Worked problem: long-range order and crystal-field splitting in a model of GaInP

Statement

An epitaxial layer of GaₓIn₁₋ₓP is modelled as a zinc-blende crystal whose lattice is held cubic, so that no strain term enters. Its N cation sites form a face-centred cubic lattice with periodic boundaries. They lie at r = (a/2)(n₁, n₂, n₃), where a is the cube edge and the three integers have an even sum. The (111) cation planes are numbered by l = (n₁ + n₂ + n₃)/2. The even planes form the sublattice α and the odd planes the sublattice β, each with N/2 sites. In order of the CuPt type the two sublattices have the Ga fractions

x_α = x + S/2,  x_β = x − S/2.  (1)

The labels are chosen so that the long-range order parameter S = x_α − x_β is not negative. The random alloy has S = 0. The ordered compound, with pure Ga and pure In planes in alternation, has the composition X = 1/2 and S = 1.

The model rests on three premises.

1. Each site is occupied independently of all others, by Ga with the probability x_α or x_β of its sublattice and otherwise by In.

2. Let σ(r) = +1 for Ga and −1 for In. A pair property is a quantity whose value in a given arrangement of the atoms is

P = J₀ + (J₁/N) Σ_r σ(r) + Σ_R J(R) (1/N) Σ_r σ(r)σ(r + R).  (2)

Here R runs over a finite set of nonzero lattice vectors, with one vector taken from each pair ±R. The coefficients J₀, J₁ and J(R) are independent of position, of x and of S. The average of P over the occupations is written P(x,S).

3. At the zone centre the conduction edge is one orbital level E_c. The valence edge consists of three p-like orbitals along the cube axes, each with two spin states, and has the Hamiltonian

H = E_v + V + (Δ_SO/3) L·τ.  (3)

Electron energies increase upward. L is the orbital angular momentum of magnitude 1 in units of ħ, τ is the vector of Pauli matrices, and the spin-orbit splitting Δ_SO is a positive constant. E_c and the mean valence energy E_v are pair properties. The crystal field V is a traceless 3 × 3 matrix acting on the orbitals, to which each pair of nearest-neighbour cations contributes a term with axial symmetry about the line joining them:

V = K Σ_n (n nᵀ − I/3) (1/N) Σ_r σ(r)σ(r + R_n).  (4)

The sum runs over the six nearest-neighbour directions, n is the unit column vector along R_n, and I is the unit matrix. The band-edge levels are defined as the eigenvalues of the Hamiltonian averaged over the occupations.

The following parameters are assumed, and all numerical results belong to this model:

Pair coefficient of the crystal field: K = 70 meV
Spin-orbit splitting: Δ_SO = 100 meV
Zone-centre gap at x = 0: E_g(0,0) = 1.4 eV
Zone-centre gap at x = 1: E_g(1,0) = 2.8 eV
Gap of the random alloy at x = 1/2: E_g(1/2,0) = 1.9 eV
Gap of the ordered compound: E_g(1/2,1) = 1.5 eV

(a) Find the largest S allowed at a given x, and express P(x,S) through P(x,0) and the values of P at the composition X.

(b) Find the crystal-field splitting Δ_CF as a function of x and S.

(c) For a layer with x = 0.52, take as a made-up reading a separation of 25 meV between the two highest valence levels. Find Δ_CF, S, the compositions of the planes, the position of the third valence level and the gap.

(d) A second layer has x = 0.7. Find the largest separation of the two highest valence levels that ordering can produce in it, and the gap in that state.

(e) Determine how a three-site or a four-site term added to (2) changes the result of (a).

Solution

(a) The quadratic law

Both fractions in (1) must lie between 0 and 1. For S ≥ 0 the condition x_β ≥ 0 gives S ≤ 2x, and the condition x_α ≤ 1 gives S ≤ 2 − 2x. Hence

S ≤ S_max = min(2x, 2 − 2x),  (5)

and S = 1 requires x = 1/2.

Define m = 2x − 1 and the sign e(r) = (−1)^l, which is +1 on α and −1 on β. A site with Ga probability p has the mean value ⟨σ⟩ = p − (1 − p) = 2p − 1. With (1),

⟨σ(r)⟩ = m + S e(r).  (6)

The plane number is additive under lattice translations, so e(r + R) = e(r)e(R). The two sublattices are equally large, so Σ_r e(r) = 0. The site average of (6) is therefore m, whatever the value of S.

By premise 1 the mean of a product over two different sites is the product of the means. Using e(r)² = 1,

⟨σ(r)σ(r + R)⟩ = m² + mS e(r)[1 + e(R)] + S² e(R).

The middle term vanishes in the sum over r, which leaves the pair correlation

C(R) = (1/N) Σ_r ⟨σ(r)σ(r + R)⟩ = m² + S² e(R).  (7)

Ordering raises the correlation by S² for pairs within a sublattice and lowers it by S² for pairs that join the two sublattices. Inserting (7) in the average of (2) gives

P(x,S) = J₀ + J₁m + Am² + BS²,  (8)

with A = Σ_R J(R) and B = Σ_R J(R)e(R).

The first three terms are P(x,0). The coefficient B does not depend on x, so it can be evaluated at X = 1/2, where m = 0 and S can reach 1. There B = P(X,1) − P(X,0), and

P(x,S) = P(x,0) + S²[P(X,1) − P(X,0)],  X = 1/2.  (9)

Equation (9) holds under premises 1 and 2 for all x and S allowed by (5). The absence of a term linear in S expresses a symmetry: a lattice translation from one (111) plane to the next exchanges α and β, which reverses S, and it leaves (2) unchanged.

(b) The crystal field

Every element of the matrix (4) has the form (2), so (7) applies to it. Let u = (1, 1, 1)/√3 be the unit column vector along the ordering axis. The matrix u uᵀ has all its elements equal to 1/3.

Three neighbour directions, (1, −1, 0)/√2, (0, 1, −1)/√2 and (1, 0, −1)/√2, lie in a (111) plane and have e = +1. Adding their matrices gives

Σ n nᵀ = (3/2)I − (3/2)u uᵀ.

The other three, (1, 1, 0)/√2, (0, 1, 1)/√2 and (1, 0, 1)/√2, join adjacent planes and have e = −1. For them

Σ n nᵀ = (1/2)I + (3/2)u uᵀ.

Subtracting I/3 for each direction turns these two sums into +(I − 3u uᵀ)/2 and −(I − 3u uᵀ)/2. The averaged crystal field is then

⟨V⟩ = (K/2)[(m² + S²) − (m² − S²)](I − 3u uᵀ) = KS²(I − 3u uᵀ).  (10)

The composition has cancelled, and the random alloy has ⟨V⟩ = 0 at every x. The two orbitals perpendicular to u have the eigenvalue KS², and the orbital along u has −2KS². We define Δ_CF as the energy of the orbital doublet minus that of the singlet, so that

Δ_CF(x,S) = 3KS² = Δ₁S²,  Δ₁ = 210 meV.  (11)

This is (9) with Δ_CF(x,0) = 0 and Δ_CF(X,1) = Δ₁.

(c) Order parameter from the level separation

The reading is a difference of eigenvalues of (3), which contains the spin-orbit term as well as the crystal field. Quantise orbital and spin angular momentum along u, and label the states |μ,↑⟩ and |μ,↓⟩ with μ = 1, 0, −1. The crystal field is diagonal in this basis, with the value Δ_CF/3 for μ = ±1 and −2Δ_CF/3 for μ = 0. The operator L·τ conserves the total angular momentum along u.

The states |1,↑⟩ and |−1,↓⟩ therefore mix with no others. They have L·τ = 1 and the energy

E₁ = E_v + (Δ_CF + Δ_SO)/3.  (12)

In the pair |1,↓⟩, |0,↑⟩ the operator L·τ has the diagonal elements −1 and 0 and the off-diagonal element √2. The pair |−1,↑⟩, |0,↓⟩ gives the same matrix, so each level is doubly degenerate. In either pair the matrix M of the averaged H − E₁ has the elements

M₁₁ = −2Δ_SO/3,  M₂₂ = −Δ_CF − Δ_SO/3,  M₁₂ = M₂₁ = √2 Δ_SO/3.

Write an eigenvalue of M as −δ, so that δ is the depth of a level below E₁. The secular equation is

δ² − (Δ_SO + Δ_CF)δ + (2/3)Δ_SO Δ_CF = 0,  (13)

with the roots

δ₂,₃ = (1/2){Δ_SO + Δ_CF ∓ √[(Δ_SO + Δ_CF)² − (8/3)Δ_SO Δ_CF]},  (14)

where the upper sign belongs to δ₂. For Δ_CF > 0 the sum and the product of the roots are positive. Both roots are then positive, E₁ is the top of the valence band, and the reading is δ₂. At δ = 2Δ_SO/3 the left side of (13) equals −2Δ_SO²/9, which is negative, so this value lies between the roots:

δ₂ < 2Δ_SO/3 = 66.7 meV.  (15)

The reading satisfies this condition. Equation (13) is linear in Δ_CF, and solving it gives

Δ_CF = δ₂(Δ_SO − δ₂)/(2Δ_SO/3 − δ₂)
= (25 meV × 75 meV)/(41.7 meV) = 45 meV.  (16)

From (11),

S² = (45 meV)/(210 meV) = 0.214,  S = 0.463.

This lies below the limit S_max = 0.96 set by (5). By (1) the planes have the Ga fractions x_α = 0.751 and x_β = 0.289. The sum of the roots of (13) places the third level at the depth

δ₃ = Δ_SO + Δ_CF − δ₂ = 100 meV + 45 meV − 25 meV = 120 meV.

By (12) the gap is

E_g = E_c − E₁ = E_c − E_v − Δ_CF/3 − Δ_SO/3.

Each term on the right has the form (8), so the gap obeys (8) and (9). For the random alloy we write E_g(x,0) = E_g(1/2,0) + g₁m + g₂m². The values at m = ±1 fix

g₁ = [E_g(1,0) − E_g(0,0)]/2 = 0.700 eV,
g₂ = [E_g(1,0) + E_g(0,0)]/2 − E_g(1/2,0) = 0.200 eV.

The layer has m = 0.04, and thus E_g(x,0) = 1.928 eV. Complete order at X = 1/2 lowers the gap by E_g(1/2,0) − E_g(1/2,1) = 0.400 eV. Equation (9) gives

E_g(x,S) = 1.928 eV − 0.214 × 0.400 eV = 1.843 eV.

The separation δ₂ does not obey (9). Expanding (14) in Δ_CF/Δ_SO and using (11) gives

δ₂ = (2/3)Δ₁S² − (2/9)(Δ₁²/Δ_SO)S⁴ + …,

which contains a fourth-order term. For the ordered compound, (14) with Δ_CF = Δ₁ yields δ₂ = 54.9 meV. Scaling this value by S² to match the reading would give S = 0.675, larger than the model's value of 0.463. The quadratic law must be applied to the matrix elements, and the levels found afterwards by diagonalisation.

How far does the separation δ₂ depart from a quadratic law in S? The plot compares (14) with the value for the ordered compound scaled by S², for Δ_SO = 100 meV and Δ₁ = 210 meV, over the full range of S allowed at x = 1/2. The curves agree only at S = 0 and S = 1, and between them the exact separation is the larger, so it reaches the reading of 25 meV at S = 0.463, whereas the scaled curve does so only at S = 0.675.

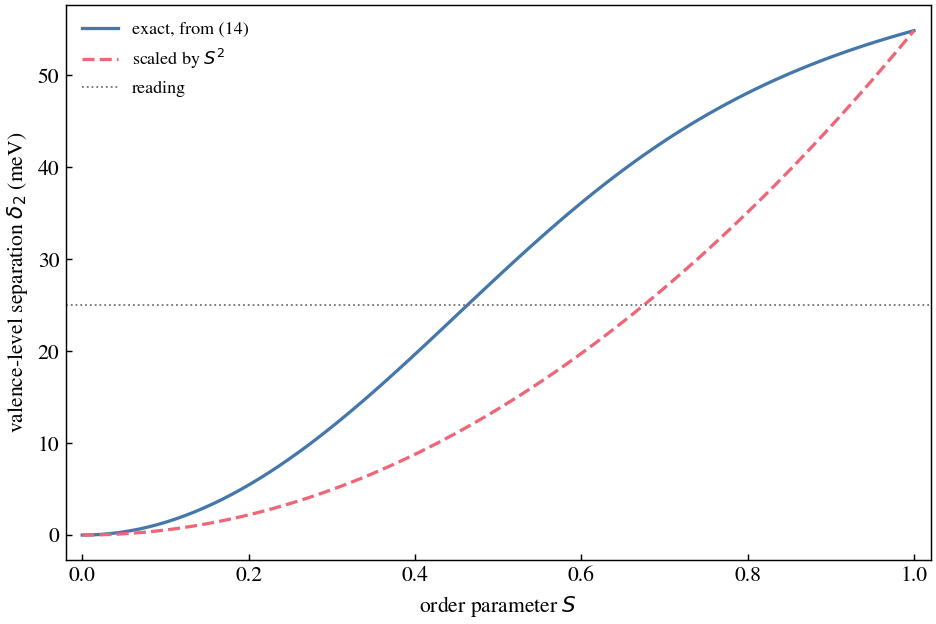

(d) The limit set by composition

Differentiating (13) with respect to Δ_CF, and using δ₂ + δ₃ = Δ_SO + Δ_CF, gives

dδ₂/dΔ_CF = (2Δ_SO/3 − δ₂)/(δ₃ − δ₂).

This is positive by (15), so the separation is largest at S = S_max. For x = 0.7, equation (5) gives S_max = 0.60. The α planes are then pure Ga, and the β planes have the Ga fraction 0.40. From (11),

Δ_CF = 0.360 × 210 meV = 75.6 meV,

and (14) gives the largest separation, δ₂ = 36.1 meV.

With m = 0.40 the random alloy has E_g(x,0) = 2.212 eV, and the gap at maximum order is

E_g(x,S_max) = 2.212 eV − 0.360 × 0.400 eV = 2.068 eV.

Both layers use the same bracket in (9), that of the compound at X = 1/2. Composition enters through the reference value P(x,0) and through the bound on S.

(e) Terms beyond pairs

Add to (2) the term (J₃/N) Σ_r σ(r)σ(r + R₁)σ(r + R₂), which involves three different sites, and write η_k = e(R_k). By premise 1 its mean follows from a product of three factors of the form (6). The terms odd in e(r) vanish in the sum over r, and the contribution to P(x,S) is

J₃[m³ + mS²(η₁ + η₂ + η₁η₂)].

The part J₃m³ belongs to P(x,0). The remainder is quadratic in S, but it vanishes at m = 0 and so is absent from the bracket in (9). The right side of (9) must therefore be supplemented by

J₃(2x − 1)S²(η₁ + η₂ + η₁η₂).

A three-site term thus leaves (9) intact at x = 1/2 and makes the coefficient of S² depend on composition.

A term on four different sites r, r + R₁, r + R₂ and r + R₃, with coefficient J₄, contributes J₄η₁η₂η₃S⁴ at x = 1/2. Equation (9) would represent this by J₄η₁η₂η₃S², so at that composition its right side must be supplemented by

J₄η₁η₂η₃(S⁴ − S²).

This correction vanishes for the random alloy and for the ordered compound, and it has its largest magnitude, |J₄|/4, at S² = 1/2.